\section*{Bulk modulus and volume in isostructural ionic crystals}

Consider rock-salt crystals built from ions of charge $+ze$ and $-ze$, where $e$ is the elementary charge. The nearest-neighbour distance is $r$, the cubic lattice constant is $a=2r$, and $V$ is the volume per formula unit, that is, per ion pair. The energy $U$ per formula unit is counted from ions at rest at infinite separation. The lattice is static: thermal and zero-point motion are left out. Compression is uniform, so that every interionic distance scales with $r$. Pressure and bulk modulus are then
\begin{equation}
P=-\frac{dU}{dV},\qquad K=-V\frac{dP}{dV}=V\frac{d^2U}{dV^2}.
\label{eq:defs}
\end{equation}
A subscript 0 marks the state of zero pressure. SI units are used.

The problems lead from one energy curve to a rule for a whole series of crystals. At each line marked \emph{Predict}, write down an answer before reading on.

\section*{Problem 1. From a curve in $r$ to a bulk modulus}

Express $K_0V_0$ through the second derivative $U''(r_0)$ with respect to distance.

\emph{Predict.} Changing the variable from $V$ to $r$ produces a term in $U'(r)$ and a term in $U''(r)$. Which one survives at zero pressure?

\textbf{Solution.} The cubic cell of volume $a^3=8r^3$ holds four formula units, so
\begin{equation}
V=2r^3,\qquad \frac{dV}{dr}=6r^2=\frac{3V}{r}.
\label{eq:vol}
\end{equation}
Applying the chain rule twice gives
\begin{equation}
\frac{d^2U}{dV^2}=\frac{U''}{(dV/dr)^2}-\frac{U'\,d^2V/dr^2}{(dV/dr)^3}.
\end{equation}
Zero pressure means $U'(r_0)=0$, so the second term vanishes and the curvature term survives. Inserting $dV/dr=3V_0/r_0$ and multiplying by $V_0^2$ gives
\begin{equation}
K_0V_0=\frac{r_0^2\,U''(r_0)}{9}.
\label{eq:kv}
\end{equation}
The product $K_0V_0$ is an energy, fixed by $r_0$ and the curvature $U''(r_0)$.

\section*{Problem 2. The Born--Land\'e crystal}

Take the energy
\begin{equation}
U(r)=-\frac{z^2A}{r}+\frac{B}{r^n},\qquad A=\frac{\alpha e^2}{4\pi\varepsilon_0},
\label{eq:bl}
\end{equation}
where $\alpha$ is the Madelung constant referred to $r$, and $B>0$ and $n>1$ describe the repulsion. Both $B$ and $n$ stay fixed while one crystal is compressed. Find $K_0V_0$ without $B$ in the answer.

\emph{Predict.} At $r_0$ the attractive and repulsive forces cancel. Do their contributions to the curvature cancel too?

\textbf{Solution.} The condition $U'(r_0)=0$ reads $z^2A/r_0^2=nB/r_0^{n+1}$, hence
\begin{equation}
B=\frac{z^2A\,r_0^{\,n-1}}{n}.
\end{equation}
The curvature is
\begin{equation}
U''(r_0)=-\frac{2z^2A}{r_0^3}+\frac{n(n+1)B}{r_0^{n+2}}
=\frac{z^2A}{r_0^3}\,\bigl[-2+(n+1)\bigr]=\frac{z^2A\,(n-1)}{r_0^3}.
\end{equation}
The two contributions have weights $-2$ and $n+1$, so they do not cancel for $n>1$. The curvature is positive and the stationary point is a minimum. With (\ref{eq:kv}),
\begin{equation}
K_0V_0=\frac{z^2A\,(n-1)}{9r_0}=\frac{\alpha z^2e^2\,(n-1)}{36\pi\varepsilon_0\,r_0}.
\label{eq:main}
\end{equation}

\section*{Problem 3. A series with one common exponent $n$}

Several rock-salt crystals share the same $n$ but differ in $r_0$. How does $K_0$ depend on $V_0$ and $z$?

\emph{Predict.} Suppose $V_0$ is eight times larger in one crystal than in another of the same $z$ and $n$. By what factor does $K_0$ fall?

\textbf{Solution.} Dividing (\ref{eq:main}) by $V_0=2r_0^3$ gives $K_0=z^2A(n-1)/(18r_0^4)$. Since $r_0=(V_0/2)^{1/3}$,
\begin{equation}
K_0=\frac{z^2A\,(n-1)}{18}\left(\frac{V_0}{2}\right)^{-4/3}\ \propto\ z^2\,V_0^{-4/3}
\qquad(n\ \text{fixed}).
\label{eq:fixedn}
\end{equation}
An eightfold volume doubles $r_0$ and lowers $K_0$ by a factor of 16. The product $K_0V_0$ falls by a factor of 2, so it is not constant along such a series. At equal $V_0$ and $n$, doubling $z$ multiplies $K_0$ by 4.

\section*{Problem 4. When is $K_0V_0$ constant?}

The Anderson--Nafe rule states that $K_0V_0$ is the same for all members of an isostructural series of equal valence. Find the condition on $n$ under which (\ref{eq:main}) yields this rule. Then treat the more general series in which $n-1$ varies from crystal to crystal as $r_0^{\,s}$.

\emph{Predict.} Which value of $s$ gives the rule, and which gives the law of Problem 3?

\textbf{Solution.} In a series of common structure and valence, $\alpha$ and $z$ are common factors. Equation (\ref{eq:main}) then makes $K_0V_0$ constant if and only if $(n-1)/r_0$ is constant:
\begin{equation}
K_0V_0=\text{constant}\quad\Longleftrightarrow\quad n-1\propto r_0 .
\label{eq:cond}
\end{equation}
This condition compares different crystals at zero pressure; within each crystal $n$ remains fixed under compression.

For $n-1\propto r_0^{\,s}$ the modulus varies as $r_0^{\,s-4}$. Define the series exponent $q$ by
\begin{equation}
q=-\frac{d\ln K_0}{d\ln V_0}.
\end{equation}
Because $r_0\propto V_0^{1/3}$,
\begin{equation}
q=\frac{4-s}{3}.
\label{eq:q}
\end{equation}
Thus $s=0$ returns $q=4/3$, and $s=1$ returns the Anderson--Nafe value $q=1$.

\section*{Problem 5. An exponential repulsion}

Replace the power law by a Born--Mayer repulsion,
\begin{equation}
U(r)=-\frac{z^2A}{r}+D\,e^{-r/\rho},
\label{eq:bm}
\end{equation}
with $D>0$ and a range $\rho>0$ that stay fixed while one crystal is compressed. Find $K_0V_0$ and identify what takes the place of $n-1$.

\emph{Predict.} Each derivative of the exponential brings down a factor $1/\rho$. Which dimensionless ratio must therefore appear?

\textbf{Solution.} Equilibrium requires $D\,e^{-r_0/\rho}=z^2A\rho/r_0^2$. The curvature becomes
\begin{equation}
U''(r_0)=-\frac{2z^2A}{r_0^3}+\frac{z^2A}{\rho\,r_0^2}
=\frac{z^2A}{r_0^3}\left(\frac{r_0}{\rho}-2\right).
\end{equation}
The ratio is $x=r_0/\rho$, and $n-1$ is replaced by $x-2$. For $x>2$ the curvature is positive and the stationary point is a local minimum. Equation (\ref{eq:kv}) gives
\begin{equation}
K_0V_0=\frac{z^2A}{9r_0}\,(x-2)=\frac{z^2A}{9}\left(\frac{1}{\rho}-\frac{2}{r_0}\right).
\label{eq:bmkv}
\end{equation}

\section*{Problem 6. A common range instead of a common exponent}

Let $\rho$ be the same for all members of a series with common $z$, and let $x>2$. Find $q$. Then find how $\rho$ would have to vary to make $K_0V_0$ constant.

\emph{Predict.} As $r_0$ grows at fixed $\rho$, does $K_0V_0$ rise, fall or stay level?

\textbf{Solution.} In (\ref{eq:bmkv}) the subtracted term $2/r_0$ shrinks as $r_0$ grows, so the product rises. Its limit for large $r_0$ is $z^2A/(9\rho)$. Its logarithmic slope is
\begin{equation}
\frac{d\ln(K_0V_0)}{d\ln r_0}=\frac{2/r_0}{1/\rho-2/r_0}=\frac{2}{x-2},
\end{equation}
and, since $d\ln r_0=\tfrac13\,d\ln V_0$,
\begin{equation}
q=1-\frac{2}{3(x-2)}\qquad(\rho\ \text{fixed}).
\label{eq:qrho}
\end{equation}
At fixed $n$ the exponent differs from 1 by $1/3$. At fixed $\rho$ it differs by $2/[3(x-2)]$ in the opposite direction, and this is the smaller difference when $x>4$. In this sense a common range approximates the Anderson--Nafe rule: $x-2$ is linear in $r_0$, and the offset $-2$ spoils strict proportionality.

Now let the range vary locally as $\rho\propto r_0^{\,t}$. Then $x\propto r_0^{\,1-t}$, and the logarithmic slope of $x-2$, which plays the part of $s$ in (\ref{eq:q}), is
\begin{equation}
s=\frac{(1-t)\,x}{x-2}.
\label{eq:st}
\end{equation}
Setting $s=1$ gives $t=2/x$: a constant product requires a range that grows with $r_0$, but less than in proportion to it. Full proportionality, $t=1$, gives $s=0$ and restores $q=4/3$.

\section*{Problem 7. Reading the repulsion from NaCl and NaI}

Compiled lattice constants at 300 K (Wikipedia) are 5.64~\AA\ for NaCl and 6.47~\AA\ for NaI. Compiled elastic constants are $C_{11}=$ 49.5~GPa and $C_{12}=$ 13.11~GPa for NaCl (X.~Wang et al.\ 2016, 300 K), and $C_{11}=$ 30.25~GPa and $C_{12}=$ 8.8~GPa for NaI (Oses 2018, temperature not stated). Insert these values for the static-lattice quantities, take $z=1$, and find $K_0V_0$, $n$ and $\rho$ for both crystals.

\emph{Predict.} If the Anderson--Nafe rule held between the two, by what factor would $n-1$ increase from NaCl to NaI?

\textbf{Solution.} Equal strains $\epsilon$ along the three cube axes produce a normal stress $(C_{11}+2C_{12})\epsilon$ and a relative volume change $3\epsilon$ to first order, so
\begin{equation}
K_0=\frac{C_{11}+2C_{12}}{3},\qquad V_0=\frac{a^3}{4},\qquad r_0=\frac a2 .
\end{equation}
The Madelung constant follows from Benson's formula,
\begin{equation}
\alpha=12\pi\sum_{j,k=1,3,5,\dots}\operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{j^2+k^2}\right),
\end{equation}
which gives $\alpha=$ 1.74756 and $A=$ 25.16~eV\,\AA. Solving (\ref{eq:main}) and (\ref{eq:bmkv}) for the repulsion parameters gives
\begin{equation}
n=1+\frac{9r_0K_0V_0}{A},\qquad \rho=\frac{r_0}{n+1}.
\end{equation}
The second relation expresses $x-2=n-1$: both energy curves are fitted to the same $r_0$ and $K_0$.

\begin{center}
\begin{tabular}{lcc}
 & NaCl & NaI\\ \hline
$r_0$ (\AA) & 2.820 & 3.235\\
$V_0$ (\AA$^3$) & 44.85 & 67.71\\
$K_0$ (GPa) & 25.24 & 15.95\\
$K_0V_0$ (eV) & 7.07 & 6.74\\
$n$ & 8.13 & 8.80\\
$\rho$ (\AA) & 0.309 & 0.330
\end{tabular}
\end{center}

A constant product would require $n-1$ to grow by the factor $r_0(\mathrm{NaI})/r_0(\mathrm{NaCl})=$ 1.147. The inserted values give 1.094. The repulsion exponent is therefore larger for NaI than for NaCl, but by less than the rule demands, and $K_0V_0$ is smaller for NaI.

\section*{Problem 8. Testing the rules across the series}

Starting from NaCl, calculate $K_0$ of NaI from its volume by three rules: fixed $n$, constant $K_0V_0$, and fixed $\rho$. Then extract $s$ and $q$ from the two end members. In place of NaBr, treat a model rock-salt crystal M with $z=1$ and an assumed lattice constant of 6.0~\AA, and calculate its $K_0$ by the same rules.

\emph{Predict.} Order the three results for NaI before calculating them.

\textbf{Solution.} Label NaCl by 1 and the crystal sought by 2. The rules read
\begin{equation}
K_2=K_1\left(\frac{V_1}{V_2}\right)^{4/3},\qquad
K_2=K_1\,\frac{V_1}{V_2},\qquad
K_2=\frac{A}{9V_2}\left(\frac1{\rho_1}-\frac2{r_2}\right).
\end{equation}
For $V_2>V_1$ the first is the smallest, because its product $K_0V_0$ falls. The third is the largest, because its product rises.

For the fourth rule, (\ref{eq:main}) applied to both end members gives
\begin{equation}
s=\frac{\ln[(n_{\mathrm{NaI}}-1)/(n_{\mathrm{NaCl}}-1)]}{\ln[r_0(\mathrm{NaI})/r_0(\mathrm{NaCl})]},
\end{equation}
so $s=$ 0.657, and (\ref{eq:q}) gives $q=$ 1.11. The power law $K_2=K_1(V_1/V_2)^q$ passes through both end members by construction; its use for M assumes the same $s$ between them.

\begin{center}
\begin{tabular}{lcc}
$K_0$ (GPa) from & NaI & model crystal M\\ \hline
fixed $n$ & 14.6 & 19.7\\
constant $K_0V_0$ & 16.7 & 21.0\\
fixed $\rho$ & 17.3 & 21.3\\
$n-1\propto r_0^{\,s}$ & 15.9 & 20.5
\end{tabular}
\end{center}

For NaI the compiled elastic constants give the value in the last row. Fixed $n$ falls below it by 8.6 percent, constant $K_0V_0$ lies above it by 4.8 percent, and fixed $\rho$ lies above it by 8.6 percent. The inserted data thus lie between the law $V_0^{-4/3}$ and the law $V_0^{-1}$, and $q$ is closer to 1 than to $4/3$.

The extrapolation from NaCl by the four rules is plotted as the product $K_0V_0$ against the lattice constant $a$, for $z=1$ and with $n=$ 8.13, $\rho=$ 0.309~\AA\ or $s=$ 0.657 held fixed in the rule concerned. All curves meet at NaCl; towards larger $a$ the product rises at fixed $\rho$ and falls at fixed $n$. The point for NaI lies between the fixed-$n$ curve and the level line of constant $K_0V_0$, on the curve for $n-1\propto r_0^{\,s}$ that was fitted to both crystals.

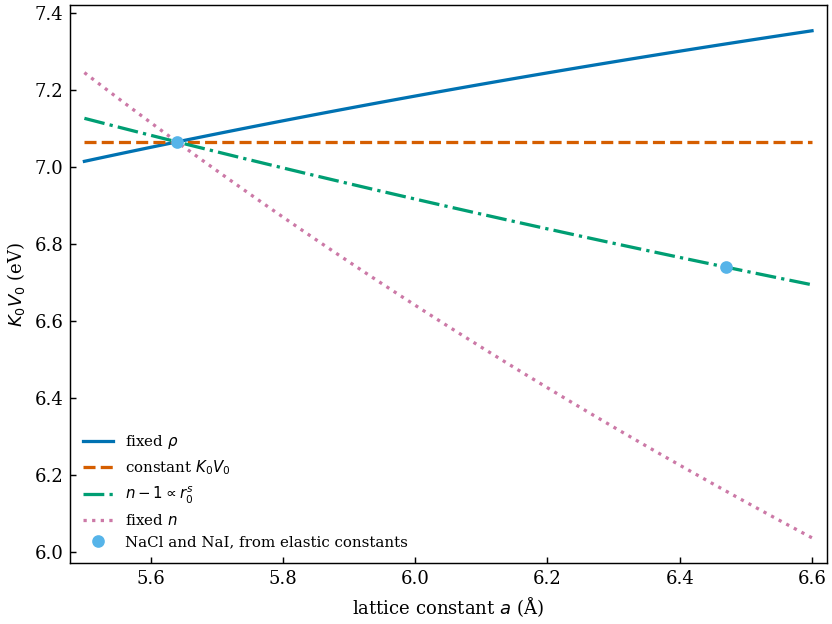

The value of $s$ depends sensitively on the data. Writing it as
\begin{equation}
s=4+\frac{\ln(K_{\mathrm{NaI}}/K_{\mathrm{NaCl}})}{\ln(r_{\mathrm{NaI}}/r_{\mathrm{NaCl}})}
\end{equation}
shows that multiplying the ratio of bulk moduli by 1.01 raises $s$ by 0.072.

The range supplies the same reading. Keeping $K_0V_0$ at its NaCl value would require $\rho=$ 0.318~\AA\ in NaI, which exceeds the NaCl range, as Problem 6 demands. The range inferred for NaI is 0.330~\AA, larger still, so the product falls. Within the Born--Land\'e model, the Coulomb energy supplies the factor $z^2/r_0$ in $K_0V_0$, and the change of $n-1$ from crystal to crystal decides how much of the $1/r_0$ dependence remains.